# Period and polarisation contrast of two-beam interference exposure

## Model and conventions

Two monochromatic, mutually coherent plane waves of vacuum wavelength $\lambda$ expose a resist that fills the half-space $z>0$. The resist is homogeneous, isotropic and non-magnetic, its optical constants do not change during exposure, and no wave returns from below. The waves travel in the $xz$ plane at angles $+\theta$ and $-\theta$ to the $z$ axis. The angle is measured **inside the resist**, with $0<\theta<\pi/2$, so the beams cross at $2\theta$.

Physical fields are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$. **TE** means that the electric field points along $y$, perpendicular to the plane of the beams. **TM** means that it lies in that plane.

The resist responds to the energy it absorbs, and the absorption is linear. For a relative permittivity $\varepsilon'+i\varepsilon''$, the time-averaged absorbed power per volume is $\tfrac12\omega\varepsilon_0\varepsilon''|\mathbf E|^2$. At fixed exposure time the dose is therefore proportional to

$$I=|\mathbf E|^2=\mathbf E^*\cdot\mathbf E,$$

which we call the intensity. Unless an extinction coefficient is specified, we take the limit $\varepsilon''\to0$, in which the waves propagate with a real index $n$ and wavenumber $k=nk_0$, where $k_0=2\pi/\lambda$. The fringe contrast is

$$V=\frac{I_{\max}-I_{\min}}{I_{\max}+I_{\min}},$$

with the extremes taken along $x$ at fixed $z$.

## Problem 1. Add the two waves

*The waves have positive amplitudes $E_\pm$, real unit polarisation vectors $\mathbf e_\pm$ and a phase difference $\varphi$ at the origin. Find the intensity and its contrast.*

**Solution.** The wave vectors are $\mathbf k_\pm=k(\pm\sin\theta,\,0,\,\cos\theta)$, and the total field is

$$\mathbf E=E_+\mathbf e_+\,e^{i\mathbf k_+\cdot\mathbf r+i\varphi/2}+E_-\mathbf e_-\,e^{i\mathbf k_-\cdot\mathbf r-i\varphi/2}.$$

The product $\mathbf E^*\cdot\mathbf E$ contains two constant terms and two cross terms that are complex conjugates of each other. The phase of the cross terms contains $(\mathbf k_+-\mathbf k_-)\cdot\mathbf r=2kx\sin\theta$, so

$$I=E_+^2+E_-^2+2E_+E_-\,g\cos(2kx\sin\theta+\varphi),\qquad g=\mathbf e_+\cdot\mathbf e_-. \tag{1}$$

The cosine runs between $-1$ and $1$, so the extremes are $E_+^2+E_-^2\pm2E_+E_-|g|$. Hence

$$V=\frac{2E_+E_-}{E_+^2+E_-^2}\,|g|. \tag{2}$$

The contrast is the product of an amplitude-balance factor and the polarisation overlap $|g|$.

## Problem 2. Find the period

*For $g\neq0$, find the period of the pattern, its lower bound, and the effect of changing $z$ or $\varphi$.*

**Solution.** The pattern repeats when the argument of the cosine in (1) grows by $2\pi$. This gives $2kp\sin\theta=2\pi$, and with $k=2\pi n/\lambda$,

$$\boxed{p=\frac{\lambda}{2n\sin\theta}} \tag{3}$$

The period $p$ spans one bright and one dark fringe. It contains neither the amplitudes nor the polarisations. Since $\sin\theta<1$, it exceeds $\lambda/(2n)$.

Both waves have the same $z$ component of the wave vector, so $z$ has dropped out of (1). The fringes are planes normal to the resist surface, with the same contrast at every depth. A phase difference $\varphi$ moves the pattern along $x$ by $-\varphi p/(2\pi)$ and leaves its period and contrast unchanged. From here on we choose the origin so that $\varphi=0$.

## Problem 3. Find the TE and TM contrasts

*Take equal beams, $E_+=E_-=E_0$. Evaluate (1) and (2) for both polarisations.*

**Solution.** Gauss's law in a homogeneous medium without free charge requires $\mathbf k_\pm\cdot\mathbf e_\pm=0$.

For TE, the choice $\mathbf e_+=\mathbf e_-=\hat{\mathbf y}$ satisfies this at any angle, and $g=1$.

For TM, each field vector tilts with its beam:

$$\mathbf e_\pm^{\rm TM}=(\cos\theta,\,0,\,\mp\sin\theta).$$

The signs are chosen so that the $x$ components of the two waves are in phase at $x=0$. The overlap is $g=\cos^2\theta-\sin^2\theta=\cos2\theta$. Equation (1) becomes

$$I_{\rm TE}=2E_0^2\left[1+\cos\frac{2\pi x}{p}\right],\qquad I_{\rm TM}=2E_0^2\left[1+\cos2\theta\,\cos\frac{2\pi x}{p}\right], \tag{4}$$

and the contrasts are

$$\boxed{V_{\rm TE}=1,\qquad V_{\rm TM}=|\cos2\theta|} \tag{5}$$

Both patterns have the mean intensity $2E_0^2$. Eliminating the angle with (3) gives

$$V_{\rm TM}=\left|1-\frac{\lambda^2}{2n^2p^2}\right|.$$

The TM contrast vanishes at $\theta=\pi/4$, where $p=\lambda/(\sqrt2\,n)$. It is below $1/2$ for $\pi/6<\theta<\pi/3$, which corresponds to

$$\frac{\lambda}{\sqrt3\,n}<p<\frac{\lambda}{n}. \tag{6}$$

## Problem 4. Resolve the TM field into components

*For equal TM beams, find $E_x$ and $E_z$. Use them to explain the zero at $\theta=\pi/4$ and the sign change of $\cos2\theta$. Does the energy flux along $z$ have the same contrast as the dose?*

**Solution.** Write $u=kx\sin\theta=\pi x/p$. The $x$ components of the two waves add, and the $z$ components subtract:

$$E_x=2E_0\cos\theta\,\cos u\;e^{ikz\cos\theta},\qquad E_z=-2iE_0\sin\theta\,\sin u\;e^{ikz\cos\theta}.$$

The intensity is

$$I_{\rm TM}=4E_0^2\left(\cos^2\theta\,\cos^2u+\sin^2\theta\,\sin^2u\right),$$

which returns (4) through the double-angle formulas. Each component forms fringes of contrast 1, but the two sets are displaced by $p/2$, so the maxima of one fill the minima of the other. There are three cases.

- For $\theta<\pi/4$, the $x$ component has the larger weight and the maxima lie at $x=0,\pm p,\dots$
- For $\theta=\pi/4$, the weights are equal and $I_{\rm TM}=2E_0^2$ at every point.
- For $\theta>\pi/4$, the $z$ component has the larger weight and the maxima lie at $x=\pm p/2,\dots$ Bright and dark fringes have changed places.

At $\theta=\pi/4$ the polarisation still varies with $x$. The field is linear along $x$ at $x=0$, circular at $x=p/4$, and linear along $z$ at $x=p/2$. An isotropic absorber receives the same dose from all three states.

Each plane wave has the magnetic field $\mathbf H=(n/Z_0)\,\hat{\mathbf k}\times\mathbf E$, where $Z_0$ is the vacuum impedance. Since $\hat{\mathbf k}_\pm\times\mathbf e_\pm^{\rm TM}=\hat{\mathbf y}$, the total is $H_y=2(n/Z_0)E_0\cos u\;e^{ikz\cos\theta}$. The mean Poynting flux into the resist is then

$$S_z=\tfrac12\,\mathrm{Re}\,(E_xH_y^*)=\frac{2nE_0^2}{Z_0}\cos\theta\,\cos^2u.$$

This flux has contrast 1 at every angle. It omits $E_z$, which is absorbed just as $E_x$ is, so $S_z$ cannot stand in for the dose.

## Problem 5. Allow mixed polarisation and unequal beams

*Inside the resist, each beam carries a fraction $f$ of its intensity in TE, with*

$$\mathbf e_\pm=\sqrt f\;\hat{\mathbf y}+\sqrt{1-f}\;\mathbf e_\pm^{\rm TM}.$$

*The intensity ratio of the beams is $r=E_-^2/E_+^2$. Find the contrast and the condition for it to vanish.*

**Solution.** The vector $\hat{\mathbf y}$ is orthogonal to both TM vectors, so the mixed products drop out of the overlap:

$$g=f+(1-f)\cos2\theta=1-2(1-f)\sin^2\theta.$$

Dividing the numerator and denominator of (2) by $E_+^2$ gives

$$V=\frac{2\sqrt r}{1+r}\,\bigl|f+(1-f)\cos2\theta\bigr|. \tag{7}$$

The first factor is at most 1, because $(1-\sqrt r)^2\ge0$. The second vanishes when $\sin^2\theta=1/[2(1-f)]$, which has a solution below $\pi/2$ if and only if $f<1/2$.

At $\theta=\pi/4$ with equal beams, (7) reduces to $V=f$. The TE part supplies the fringes, and the TM part adds a uniform background.

The angle $\theta$ inside the resist runs over its full range in the figure, which shows the contrast (7) for equal beams with TE fractions $f=1$, 0.9, $1/2$, $1/4$ and $0$. Pure TE keeps full contrast, while for $1/2\le f<1$ the contrast falls steadily with the angle. For $f<1/2$ it reaches zero, at $\theta=\pi/4$ for pure TM and at a larger angle for $f=1/4$, and then rises again with bright and dark fringes exchanged.

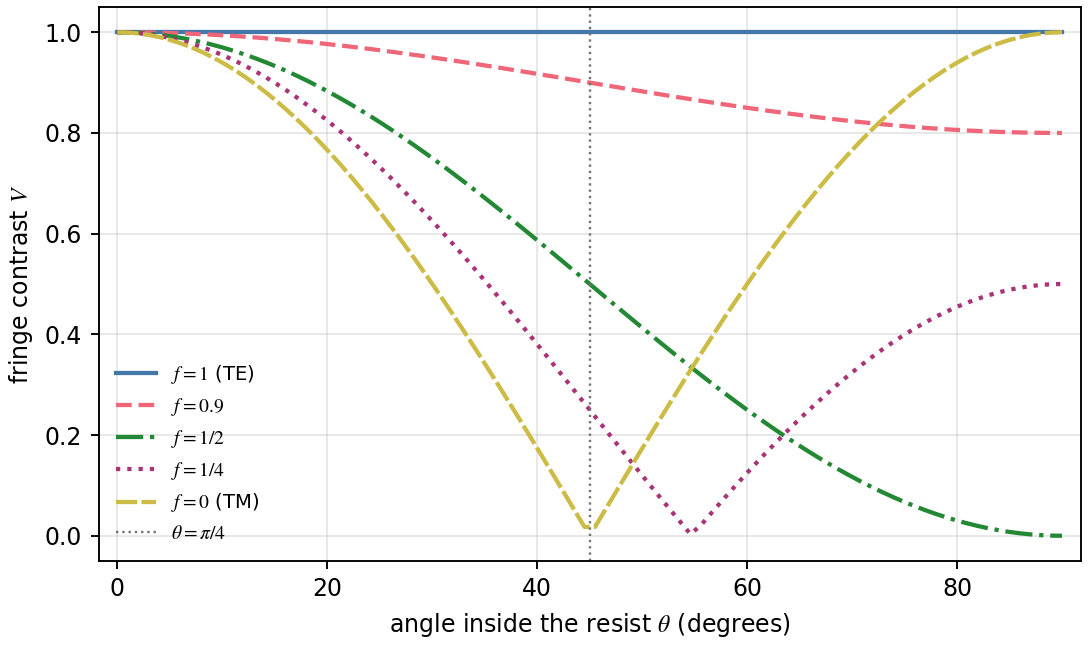

## Problem 6. Bring the beams into the resist

*The beams arrive through a transparent coupling medium of index $n_c$ that meets the resist at the plane $z=0$. Their angles of incidence are $\pm\theta_c$. Which periods can be reached?*

**Solution.** The tangential fields are continuous at every point of the boundary. The incident and transmitted waves must therefore share the tangential wavenumber $k_x$, which is Snell's law:

$$\frac{k_x}{k_0}=n_c\sin\theta_c=n\sin\theta. \tag{8}$$

The period is $p=\pi/k_x$, so refraction leaves it unchanged:

$$p=\frac{\lambda}{2n_c\sin\theta_c}.$$

An incident wave that propagates towards the boundary has $\sin\theta_c<1$. This requires

$$n_c>n\sin\theta,\qquad\text{or equivalently}\qquad p>\frac{\lambda}{2n_c}. \tag{9}$$

The boundary is symmetric under $x\to-x$, so two equal TE beams, or two equal TM beams, remain equal after transmission. Equation (5) then applies with the angle inside the resist. The period can be computed on either side of the boundary, whereas the TM contrast of the dose needs $\theta$ and not $\theta_c$.

## Problem 7. Include absorption

*Give the resist the complex index $n+i\kappa$, with extinction coefficient $\kappa>0$. Keep the incident beams equal, and let $\theta$ be defined by (8). Find the period, both contrasts, and the TM contrast at $\theta=\pi/4$.*

**Solution.** The boundary still fixes the real wavenumber $k_x=nk_0\sin\theta$, so the period remains (3). The normal wavenumber becomes complex:

$$q=k_0\sqrt{(n+i\kappa)^2-n^2\sin^2\theta},\qquad \mathrm{Im}\,q>0.$$

Both waves carry the factor $e^{iqz}$. The intensity therefore decays as $e^{-z/L}$, with $L=1/(2\,\mathrm{Im}\,q)$, and this factor cancels in the contrast. For TE the field is proportional to $\cos k_xx$, so $V_{\rm TE}=1$ at every depth.

For TM, Gauss's law makes the two field vectors proportional to $(q,\,0,\,\mp k_x)$. Adding them as in Problem 4 gives

$$I_{\rm TM}\propto e^{-z/L}\left(|q|^2\cos^2k_xx+k_x^2\sin^2k_xx\right),\qquad V_{\rm TM}=\frac{\bigl||q|^2-k_x^2\bigr|}{|q|^2+k_x^2}.$$

As $\kappa\to0$, $q\to k\cos\theta$ and (5) is recovered.

At $\theta=\pi/4$, put $\eta=\kappa/n$. Then $q^2/k_x^2=1-2\eta^2+4i\eta$, whose modulus is $\sqrt{1+12\eta^2+4\eta^4}$. Hence

$$V_{\rm TM}=\frac{\sqrt{1+12\eta^2+4\eta^4}-1}{\sqrt{1+12\eta^2+4\eta^4}+1}=3\eta^2+O(\eta^4). \tag{10}$$

At this angle absorption produces a TM contrast of second order in $\kappa/n$.

## Problem 8. Turn contrast into a dose window

*Return to a real index. Model the resist as a positive-tone threshold material, removed wherever the dose exceeds $D_0$. Find the width $w$ of the remaining lines, its sensitivity to dose, and the range of mean dose that keeps $w$ within a fraction $\delta<1$ of $p/2$.*

**Solution.** Measure $x$ from a dose maximum and let $V>0$. With mean dose $\bar D$, the profile is $D=\bar D\,[1+V\cos(2\pi x/p)]$. A line is centred on the minimum at $x=p/2$, so its edges lie at $x=(p\pm w)/2$. Setting $D=D_0$ there gives $\bar D\,[1-V\cos(\pi w/p)]=D_0$, or

$$w=\frac p\pi\arccos\frac{1-D_0/\bar D}{V}. \tag{11}$$

Separate lines exist when $|1-D_0/\bar D|<V$. Lines and spaces are equally wide at $\bar D=D_0$, where differentiation gives

$$\frac{dw}{d\ln\bar D}=-\frac{p}{\pi V}. \tag{12}$$

The limiting widths $w=(1\pm\delta)p/2$ have $\cos(\pi w/p)=\mp s$, with $s=\sin(\pi\delta/2)$. They are reached at $\bar D/D_0=1/(1\pm Vs)$. The difference between these doses is the window

$$\frac{\Delta\bar D}{D_0}=2\,\frac{Vs}{1-V^2s^2}. \tag{13}$$

The window closes as $V\to0$. At $V=0$ the dose is uniform, and the resist either stays or clears as a whole.

## Problem 9. Apply the result to an argon-ion laser exposure

*An argon-ion laser at 364 nm provides two beams at ±45° inside the resist. Use a model resist of assumed index $n$ = 1.7 and a coupling medium of assumed index $n_c$ = 1.5. Results that contain these parameters belong to this model.*

*(a) Find the period and the TE and TM contrasts for equal beams.*

*(b) Can the beams enter from air, modelled by an index of 1? Find their angle in the coupling medium.*

*(c) Find the dose window for a width tolerance of ±10 %. Compare pure TE with a beam ratio $r$ = 0.8, with a TE fraction $f$ = 0.9, and with $f=1/2$.*

*(d) Does an assumed extinction coefficient $\kappa$ = 0.02 restore the TM fringes?*

**Solution.**

**(a)** With $\sin\theta=1/\sqrt2$, equation (3) gives $p=\lambda/(\sqrt2\,n)$ = 151 nm. Equal lines and spaces are each 75.7 nm wide. By (5), $V_{\rm TE}=1$ and $V_{\rm TM}=0$. These two contrasts follow from the angle and do not depend on the assumed index. By (6), the TM contrast stays below $1/2$ for all periods between 124 nm and 214 nm.

**(b)** The tangential index is $n\sin\theta$ = 1.20. It exceeds 1, so (9) rules out entry from air through the flat surface. From air, the internal angle stays below 36.0° and the period above $\lambda/2$ = 182 nm. The assumed coupling medium satisfies (9), and (8) gives $\theta_c$ = 53.3°.

**(c)** At this angle (7) becomes $V=2f\sqrt r/(1+r)$. The table gives this contrast, the window (13), and the line narrowing for a dose increase of 1 %, taken to first order from (12).

| Beams inside the resist | Contrast | Dose window (% of $D_0$) | Narrowing (nm) |
|---|---|---|---|
| TE, equal | 1 | 32.1 | 0.482 |
| TE, $r$ = 0.8 | 0.994 | 31.9 | 0.485 |
| Equal, $f$ = 0.9 | 0.900 | 28.7 | 0.535 |
| Equal, $f=1/2$ | 0.500 | 15.7 | 0.964 |
| TM, equal | 0 | 0 | no lines |

The beam imbalance costs less contrast than either TM admixture. The balance factor is stationary at $r=1$, whereas the contrast falls linearly with the TM fraction $1-f$.

**(d)** The intensity decays with depth over $L$ = 1020 nm, and the period and TE contrast are unchanged. With $\eta$ = 0.0118, equation (10) gives a TM contrast of 4.15 × 10⁻⁴, less than a thousandth of the TE value.

In the model resist, equal TE beams thus write a grating of period 151 nm with contrast 1. TM beams at the same angle give a dose that is uniform along $x$ in the limit of vanishing absorption, and modulated with a contrast of 4.15 × 10⁻⁴ at the assumed extinction coefficient.